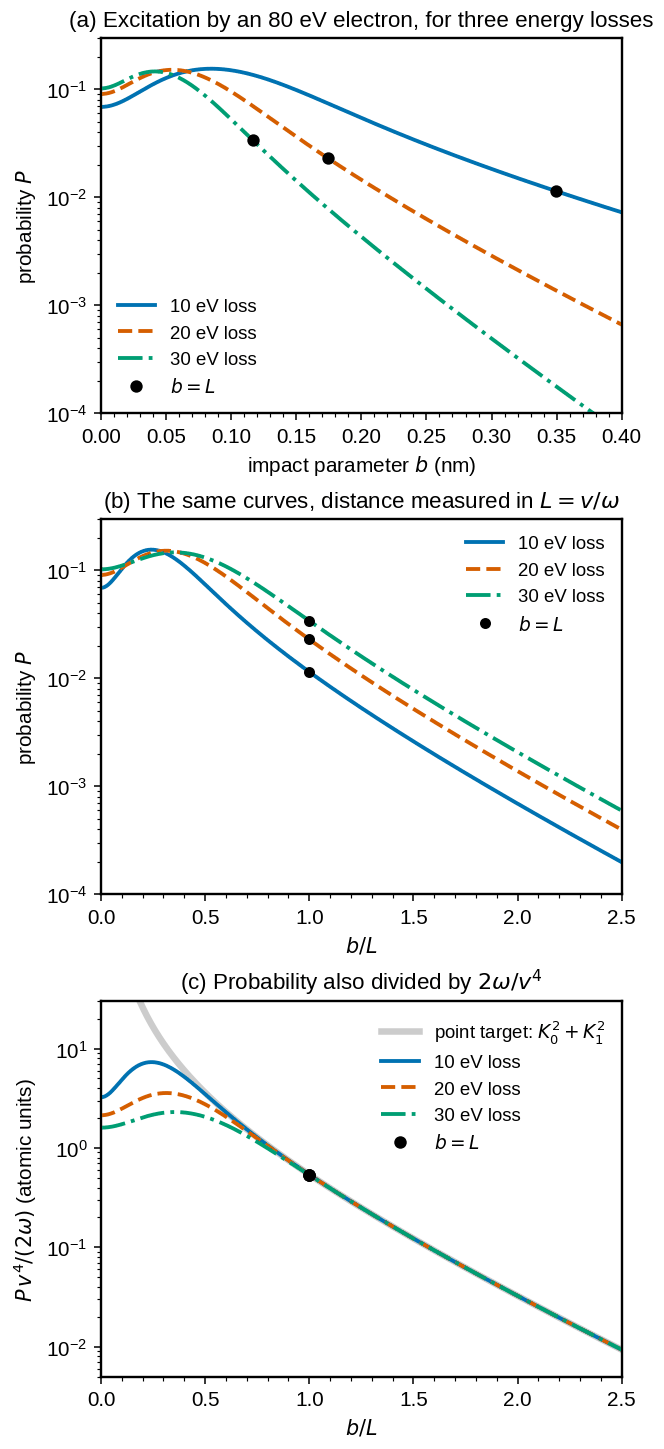

**Need.** An 80 eV electron passes a target 0.28 nm away. The chance $P$ of exciting it must stay below 0.0025. Choose the lowest suitable excitation energy, in 5 eV steps. The target is modelled as an isolated harmonic oscillator, treated to first order with a straight electron path.

**Panel (a): bracket the choice.** Go up from 0.28 nm. The limit falls between two neighbouring curves, so 20 eV fails and 30 eV passes. What about 25 eV, which isn't drawn?

**Panel (b): find the ruler.** $L=v/\omega$ is electron speed over excitation frequency. Beyond $b/L=1$ the curves run parallel: each decays at the same rate per $L$. Since $L$ varies as one over the energy, the 10 eV dot in (a) gives $L=0.35\times10/25=0.14$ nm for 25 eV. The target therefore sits at $b/L=2$.

**Panel (c): remove the offset.** Dividing by $2\omega/v^4$ merges the parallel tails. Target size still separates the curves close in, but not at $b/L=2$. Read the common height there and multiply by the 25 eV prefactor, $2(0.919)/(2.425)^4=0.053$. The result is $P\approx0.0017$.

**Choice: 25 eV**, about a third below the limit. That margin belongs to the model; in a solid, the surrounding medium can change $P$ by more.